Dear colleague,

In a stack of transistor tiers cooled from below, the heat of each tier has to cross everything beneath it. The eight problems that follow turn this statement into a formula for the temperature rise of the top tier, and then into numbers for a model of your two-tier sequential stack, whose upper device layer sits on a bonding oxide above the lower one.

## Premises and conventions

1. The stack is a prism of cross-section $A$, made of plane layers that are each laterally uniform. The coordinate $z$ points upward. From the bottom there are a heat sink, a substrate, and $N$ tiers numbered $1$ to $N$, with a bonding oxide between each pair of neighbours. The tiers are alike in thickness and conductivity, and so are the oxides.
2. The state is steady. Each layer obeys Fourier's law with a conductivity $\kappa$ that is independent of temperature. I count the heat flux $j$ as positive **downward**, so that $j=\kappa\,dT/dz$.
3. An interface of resistance per unit area $r$ produces no heat, and its upper side is warmer than its lower side by $rj$.
4. The sink stays at the temperature $T_0$, and $\theta=T-T_0$ is called the rise. No heat passes through the top face or the side walls.
5. Heat is produced in the tiers and nowhere else. The power of each tier is non-negative, independent of temperature, and spread evenly over the volume of the tier. Problem 6 relaxes the even spreading.

A capital $R$ denotes a thermal resistance in K/W. A small $r=RA$ denotes the same resistance referred to unit area.

## Problem 1. The resistance of a bonding layer

*Find the equation that governs the rise. Then find the temperature drop across an oxide of thickness $t_{ox}$ and conductivity $\kappa_{ox}$, with an interface resistance $r_b$ on each face, when a power $P$ crosses it downward.*

**Solution.** The sources and boundary conditions are laterally uniform. A solution that depends on $z$ alone therefore satisfies them, and by the uniqueness theorem for steady conduction with a fixed sink temperature it is the solution.

Let $g$ be the power produced per unit volume. A slice between $z$ and $z+dz$ receives the flux $j(z+dz)$ from above, produces $g\,dz$ per unit area, and passes $j(z)$ downward. In the steady state these balance, which gives

$$\frac{dj}{dz}=-g,\qquad \kappa\frac{d^2\theta}{dz^2}=-g. \tag{1}$$

In the oxide $g=0$, so the flux has the constant value $j=P/A$ and the rise is linear in $z$. The drop across the oxide itself is $jt_{ox}/\kappa_{ox}$. The same flux crosses both interfaces, and each adds $r_bj$. The total drop is

$$\Delta\theta=\frac{P}{A}\left(\frac{t_{ox}}{\kappa_{ox}}+2r_b\right). \tag{2}$$

The same argument holds for any sequence of source-free layers and interfaces: they carry one flux, so their resistances add.

## Problem 2. A heated tier as a single node

*A tier has thickness $d$ and conductivity $\kappa_t$. It produces the power $Q$ and receives the power $P$ from above. Show that it can be replaced by one node between two resistances, and say what the temperature of that node means. Then define the resistances of the stack.*

**Solution.** Measure $z$ from the lower face of the tier, where the rise is $\theta_b$. The source density is $g=Q/(Ad)$, and the flux at the upper face is $P/A$. Equation (1) then gives

$$j(z)=\frac{1}{A}\left[P+Q\left(1-\frac zd\right)\right].$$

Integrate $d\theta/dz=j/\kappa_t$ and write $R_t=d/(\kappa_tA)$ for the resistance of the tier:

$$\theta(z)=\theta_b+R_t\left[(P+Q)\frac zd-\frac Q2\,\frac{z^2}{d^2}\right]. \tag{3}$$

At the upper face the rise is $\theta_u=\theta_b+R_t(P+Q/2)$.

Now put the whole power $Q$ into one node, joined to each face by the resistance $R_t/2$. The lower half carries $P+Q$ and the upper half carries $P$, so the rise $\theta_n$ of the node obeys

$$\theta_n=\theta_b+(P+Q)\frac{R_t}{2},\qquad \theta_u=\theta_n+P\,\frac{R_t}{2}.$$

Adding the two steps returns $\theta_u-\theta_b=R_t(P+Q/2)$. The node thus reproduces the temperatures and heat flows at both faces, whatever the thickness of the tier, and the rest of the stack is unaffected by the replacement.

Two facts fix the meaning of $\theta_n$. First, the average of (3) over the thickness is $\theta_b+R_t[(P+Q)/2-Q/6]$, so the mean rise of the tier is

$$\bar\theta=\theta_n-\frac{QR_t}{6}. \tag{4}$$

Second, the top tier has $P=0$, so its node has the temperature of the top face. The flux at any height equals the power produced above that height divided by $A$, and is therefore non-negative. Hence $\theta$ does not decrease upward, and the rise of the top node is the highest rise in the stack.

Between two neighbouring nodes lie two half tiers, one oxide and two interfaces. With (2), the inter-tier resistance is

$$R_i=\frac1A\left(\frac{t_{ox}}{\kappa_{ox}}+2r_b+\frac{d}{\kappa_t}\right). \tag{5}$$

Let the lowest tier rest, without an interface resistance, on a substrate of thickness $t_s$ and conductivity $\kappa_s$. Let $r_c$ be the contact resistance per unit area between substrate and sink. The resistance from the lowest node to the sink is then

$$R_s=\frac1A\left(\frac{d}{2\kappa_t}+\frac{t_s}{\kappa_s}+r_c\right). \tag{6}$$

## Problem 3. Arbitrary powers in the tiers

*Tier $m$ dissipates $Q_m$. Find the rise $\theta_k$ of the node of tier $k$.*

**Solution.** Call $P_k$ the power that leaves node $k$ downward. Energy conservation at the node reads $P_k=Q_k+P_{k+1}$, and the insulated top face means $P_{N+1}=0$. Working down from the top gives

$$P_k=\sum_{m=k}^{N}Q_m. \tag{7}$$

No resistance appears in (7). With a single path to the sink, the powers fix the heat flows, and the resistances then fix the temperatures:

$$\theta_1=R_sP_1,\qquad \theta_k-\theta_{k-1}=R_iP_k\quad(2\le k\le N). \tag{8}$$

Add the steps from the sink up to tier $k$:

$$\theta_k=R_s\sum_{m=1}^{N}Q_m+R_i\sum_{l=2}^{k}\;\sum_{m=l}^{N}Q_m .$$

In the double sum a given $Q_m$ occurs once for every $l$ that satisfies $2\le l\le k$ and $l\le m$. There are $\min(k,m)-1$ such values. Therefore

$$\theta_k=\sum_{m=1}^{N}Z_{km}Q_m,\qquad Z_{km}=R_s+[\min(k,m)-1]\,R_i. \tag{9}$$

The coefficient $Z_{km}$ is the resistance of the part of the path to the sink that tiers $k$ and $m$ share. It is symmetric in its indices, so one watt in tier $m$ warms node $k$ by as much as one watt in tier $k$ warms node $m$. For $k\ge m$ it does not depend on $k$: a heated tier lifts all the nodes above it by the same amount as its own node.

## Problem 4. Equal powers and the rise of the top tier

*Every tier dissipates $Q$. Find the rise of each tier, and in particular the rise $\Theta_N$ of the top tier.*

**Solution.** Equation (7) becomes $P_k=(N-k+1)Q$. The sink resistance carries $NQ$, the lowest inter-tier link carries $(N-1)Q$, and the highest carries $Q$. The steps (8) form an arithmetic series,

$$\sum_{l=2}^{k}(N-l+1)=\frac{(k-1)(2N-k)}{2},$$

because there are $k-1$ terms, the first being $N-1$ and the last $N-k+1$. The profile through the stack is

$$\theta_k=Q\left[NR_s+\frac{(k-1)(2N-k)}{2}\,R_i\right]. \tag{10}$$

Setting $k=N$ gives the result, valid under premises 1 to 5:

$$\boxed{\;\Theta_N=Q\left[NR_s+\frac{N(N-1)}{2}\,R_i\right]\;} \tag{11}$$

I call the first term the sink part and the second the inter-tier part. The sink part equals $\theta_1$ and is common to all tiers. The inter-tier part is the amount by which the top node is warmer than the lowest.

You can read the coefficients from the last row of (9) as well. The heat of tier $m$ crosses $R_s$ once and crosses $m-1$ inter-tier links. Summing over the tiers gives $N$ crossings of the sink resistance and $0+1+\dots+(N-1)=N(N-1)/2$ crossings of a link. For one, two and three tiers the top rise is $QR_s$, $Q(2R_s+R_i)$ and $Q(3R_s+3R_i)$.

Since the flows (7) do not depend on the resistances, lowering the resistance of the single link beneath tier $k$ by $\delta R$ lowers the top rise by $(N-k+1)Q\,\delta R$. A given reduction is thus worth $N-1$ times as much in the lowest link as in the highest, and $N$ times as much in the sink resistance.

## Problem 5. Growth with the number of tiers

*(a) What does one more tier cost? (b) When do the two parts of (11) become equal? (c) What changes if the total power is fixed? (d) How many tiers fit under a limit $\Theta_{\lim}$ on the rise?*

**Solution.** (a) Subtracting (11) for $N$ tiers from (11) for $N+1$ tiers gives

$$\Theta_{N+1}-\Theta_N=Q\,(R_s+NR_i).$$

Each added tier costs $QR_i$ more than the one before. This constant second difference expresses the quadratic growth of the inter-tier part, and $\Theta_N/N^2$ tends to $QR_i/2$ as $N\to\infty$. The sink part grows linearly.

(b) The ratio of the inter-tier part to the sink part is $(N-1)R_i/(2R_s)$. Treating $N$ as a continuous variable, the ratio reaches one at

$$N_\times=1+\frac{2R_s}{R_i}. \tag{12}$$

Below $N_\times$ the sink part is the larger, and above it the inter-tier part is the larger. Both the power and the area cancel from (12).

(c) Let a fixed total power $W$ be shared among the tiers on an unchanged footprint, so that $Q=W/N$. Then

$$\Theta_N=W\left[R_s+\frac{N-1}{2}\,R_i\right],$$

which is linear in $N$. The quadratic law therefore needs the condition that the power per tier and per unit area stays fixed.

That condition is met when a circuit of area $A_0$ and power $W$ is folded into $N$ tiers of footprint $A_0/N$. The power per tier is $W/N$, while the resistances become $Nr_s/A_0$ and $Nr_i/A_0$. Equation (11) turns into

$$\Theta_N=\frac{W}{A_0}\left[Nr_s+\frac{N(N-1)}{2}\,r_i\right],$$

and the quadratic term returns although the total power has not changed.

(d) Setting (11) equal to $\Theta_{\lim}$ gives the quadratic equation

$$\frac{R_i}{2}N^2+\left(R_s-\frac{R_i}{2}\right)N-\frac{\Theta_{\lim}}{Q}=0.$$

The product of its roots is negative, so one root is positive:

$$N_{\lim}=\frac{1}{R_i}\left[\sqrt{\left(R_s-\frac{R_i}{2}\right)^2+\frac{2R_i\Theta_{\lim}}{Q}}-\left(R_s-\frac{R_i}{2}\right)\right]. \tag{13}$$

By part (a), $\Theta_N$ increases with every added tier. The largest admissible number of tiers is therefore the integer part of $N_{\lim}$.

## Problem 6. Uneven power

*(a) The tiers have different powers. In which order should they be stacked to make the top rise least? (b) Every tier dissipates $Q$, but the source density varies with the lateral coordinates $x$ and $y$, while remaining uniform through the thickness of the tier. What does (11) now describe?*

**Solution.** (a) By (9) the top rise is

$$\theta_N=\sum_{m=1}^{N}\,[R_s+(m-1)R_i]\,Q_m .$$

Exchange the powers of a lower tier $m$ and a higher tier $n$. The term in $R_s$ is unchanged, and the top rise changes by

$$\delta\theta_N=(n-m)\,R_i\,(Q_m-Q_n),$$

where $Q_m$ and $Q_n$ are the powers before the exchange. This is negative whenever the higher tier had the greater power. Any order containing such a pair can be improved, so the top rise is least when the powers do not increase upward.

(b) In each layer the heat equation is now

$$\kappa\left(\frac{\partial^2\theta}{\partial x^2}+\frac{\partial^2\theta}{\partial y^2}+\frac{\partial^2\theta}{\partial z^2}\right)=-g(x,y,z).$$

Average it over the cross-section, and denote this average by angle brackets. By the divergence theorem the two lateral terms become an integral of the normal gradient along the side walls. That integral vanishes, because the walls pass no heat. What remains is

$$\kappa\,\frac{d^2\langle\theta\rangle}{dz^2}=-\langle g\rangle,$$

which is (1), with $\langle g\rangle=Q/(Ad)$ in each tier. The conditions at the interfaces, the sink and the top face are linear and have laterally uniform coefficients, so the averages obey them too.

Every step from (1) to (11) therefore holds for $\langle\theta\rangle$. Equation (11) gives the area average of the rise of the top face for any lateral pattern of power. A maximum cannot lie below an average, so (11) is a lower bound on the rise of the hottest spot, and evenly spread power attains the bound.

## Problem 7. Finding the resistances from readings

*You have a two-tier stack with a thermometer in each tier. Each thermometer reads the mean rise of its tier without disturbing the heat flow. You apply the power $Q$ to the lower tier in one run and to the upper tier in a second run. How do you obtain $R_s$, $R_i$ and $\Theta_2$?*

**Solution.** Let $M_{km}$ be the reading in tier $k$ divided by the power applied to tier $m$. By (4), the reading lies $QR_t/6$ below the node value in the heated tier and equals the node value in the unheated one. Combining this with (9) gives

$$M_{11}=R_s-\frac{R_t}{6},\qquad M_{12}=M_{21}=R_s,\qquad M_{22}=R_s+R_i-\frac{R_t}{6}.$$

The resistance of the tier drops out of the combinations

$$R_s=M_{21},\qquad R_i=M_{22}-M_{11}. \tag{14}$$

With both tiers powered, (11) then predicts $\Theta_2=Q\,(2M_{21}+M_{22}-M_{11})$. The equality $M_{12}=M_{21}$ contains no parameter, so your readings can test it directly.

Suppose that the power is known and that the readings have independent errors of standard deviation $\sigma$. The variances of the two readings in $R_i$ add, so its relative standard deviation is

$$\frac{\sigma_{R_i}}{R_i}=\frac{\sqrt2\,\sigma}{QR_i}. \tag{15}$$

The difference in (14) combines two runs. If the sink resistance grows by $\delta R_s$ from the first run to the second, the inferred $R_i$ is too high by $\delta R_s$. The two readings of the second run give instead

$$M_{22}-M_{12}=R_i-\frac{R_t}{6}, \tag{16}$$

which is free of $R_s$ and falls short of $R_i$ by the fraction $R_t/(6R_i)$.

## Problem 8. The two-tier stack with a 100 nm bonding oxide

*Two tiers of area 1 mm² are separated by 100 nm of bonding oxide, and each dissipates 2 W. The values in the table are assumed parameters of a model stack, and all the results below belong to that model.*

| Assumed parameter | Value |
|---|---|
| Oxide conductivity $\kappa_{ox}$ | 1 W/(m K) |
| Resistance of each oxide interface $r_b$ | 0.01 mm² K/W |
| Tier thickness $d$ | 50 nm |
| Tier conductivity $\kappa_t$ | 10 W/(m K) |
| Substrate thickness $t_s$ | 0.1 mm |
| Substrate conductivity $\kappa_s$ | 150 W/(m K) |
| Contact resistance to the sink $r_c$ | 5 mm² K/W |

*(a) Find the resistances and the rises, both with this contact and with an ideal contact, $r_c=0$. (b) Find how the top rise depends on the oxide thickness. (c) Continue the stack upward with identical tiers, under a limit of 60 K on the rise. (d) What must your readings achieve to give $R_i$ of the two-tier stack to 10 percent?*

**Solution.** (a) In (5) the oxide contributes 0.100 K/W, the two interfaces together 0.0200 K/W, and the two half tiers together 0.00500 K/W. The sum is $R_i$ = 0.125 K/W, of which the oxide supplies 80 percent.

In (6) the half tier contributes 0.00250 K/W, the substrate 0.667 K/W, and the contact 5 K/W. For $N=2$, equations (10) and (11) reduce to

$$\theta_1=2QR_s,\qquad \Theta_2=2QR_s+QR_i .$$

| Quantity | Assumed contact | Ideal contact |
|---|---|---|
| $R_s$ in K/W | 5.67 | 0.669 |
| Rise of a single tier, $\Theta_1$, in K | 11.34 | 1.34 |
| Rise of the lower tier, $\theta_1$, in K | 22.68 | 2.68 |
| Rise of the top tier, $\Theta_2$, in K | 22.93 | 2.93 |
| Inter-tier share of $\Theta_2$ in percent | 1.1 | 8.5 |

The upper node is warmer than the lower by $QR_i$ = 0.250 K in both columns, because the heat that crosses the oxide does not depend on the contact. The second tier multiplies the top rise by $\Theta_2/\Theta_1=2+R_i/R_s$. This factor is 2.02 with the assumed contact and 2.19 with the ideal one.

(b) The oxide thickness enters through (5), and so

$$\frac{\partial\Theta_2}{\partial t_{ox}}=\frac{Q}{\kappa_{ox}A}.$$

Doubling the oxide thickness adds 0.200 K with either contact. The inter-tier part of a two-tier stack equals the sink part when $R_i=2R_s$, that is, at the thickness

$$t_{ox}^{*}=\kappa_{ox}\left(2R_sA-2r_b-\frac{d}{\kappa_t}\right).$$

This is 1.13 × 10⁴ nm with the assumed contact and 1310 nm with the ideal one. Both values exceed ten times the given thickness.

(c) With the same $Q$, $R_s$ and $R_i$, equation (11) gives the following rises.

| $N$ | Inter-tier part in K | $\Theta_N$ in K, assumed contact | $\Theta_N$ in K, ideal contact |
|---|---|---|---|
| 2 | 0.250 | 22.9 | 2.93 |
| 4 | 1.50 | 46.9 | 6.85 |
| 8 | 7 | 97.7 | 17.7 |
| 16 | 30 | 211 | 51.4 |

The crossover (12) lies at $N_\times$ = 91.7 with the assumed contact and at 11.7 with the ideal one. In the last row the sink part is thus still the larger with the assumed contact, while the inter-tier part is the larger with the ideal one.

The number of tiers $N$ is varied continuously in the figure, which shows the top rise (11) and its two parts on logarithmic axes, at fixed $Q$ = 2 W and $R_i$ = 0.125 K/W. With either contact, $\Theta_N$ starts along its linear sink part and bends toward the quadratic inter-tier part, which is common to both and overtakes the sink part at $N_\times$. The rise reaches the limit of 60 K far below the crossover with the assumed contact, but only beyond it with the ideal one.

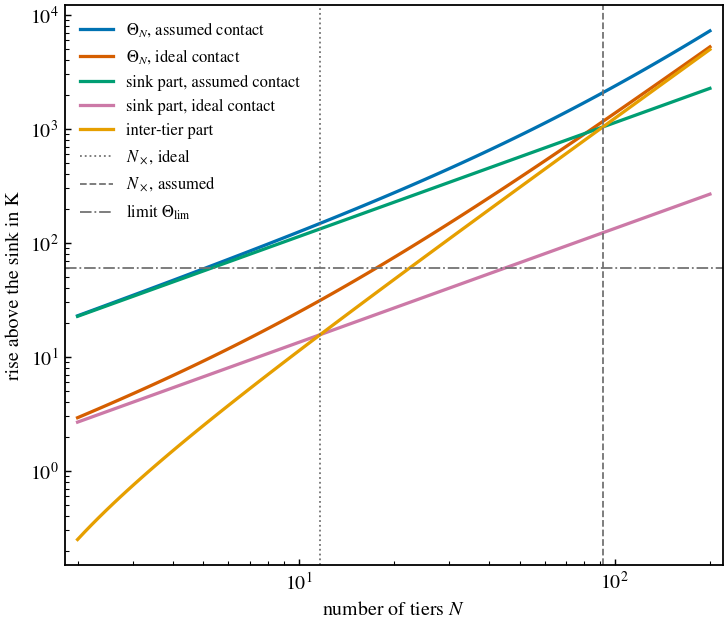

Under the limit of 60 K, equation (13) admits 5 tiers with the assumed contact and 17 with the ideal one. If the inter-tier part were dropped, the number would be the integer part of $\Theta_{\lim}/(QR_s)$. That leaves the first count unchanged and raises the second to 44.

(d) By (15), a relative standard deviation of 10 percent in $R_i$ requires $\sigma$ to be at most 0.018 K. With the assumed contact, a change of 0.22 percent in $R_s$ between the two runs would by itself shift the result of (14) by 10 percent. The single-run difference (16) avoids this shift, and its shortfall of 0.67 percent is less than a tenth of the allowed error.

With both tiers powered and the assumed contact, the top tier of the model stack lies 22.93 K above the sink. Of this rise, 22.68 K comes from the heat of both tiers crossing $R_s$, and 0.25 K from the heat of the upper tier crossing the link that contains the 100 nm bonding oxide.

Yours,
a theorist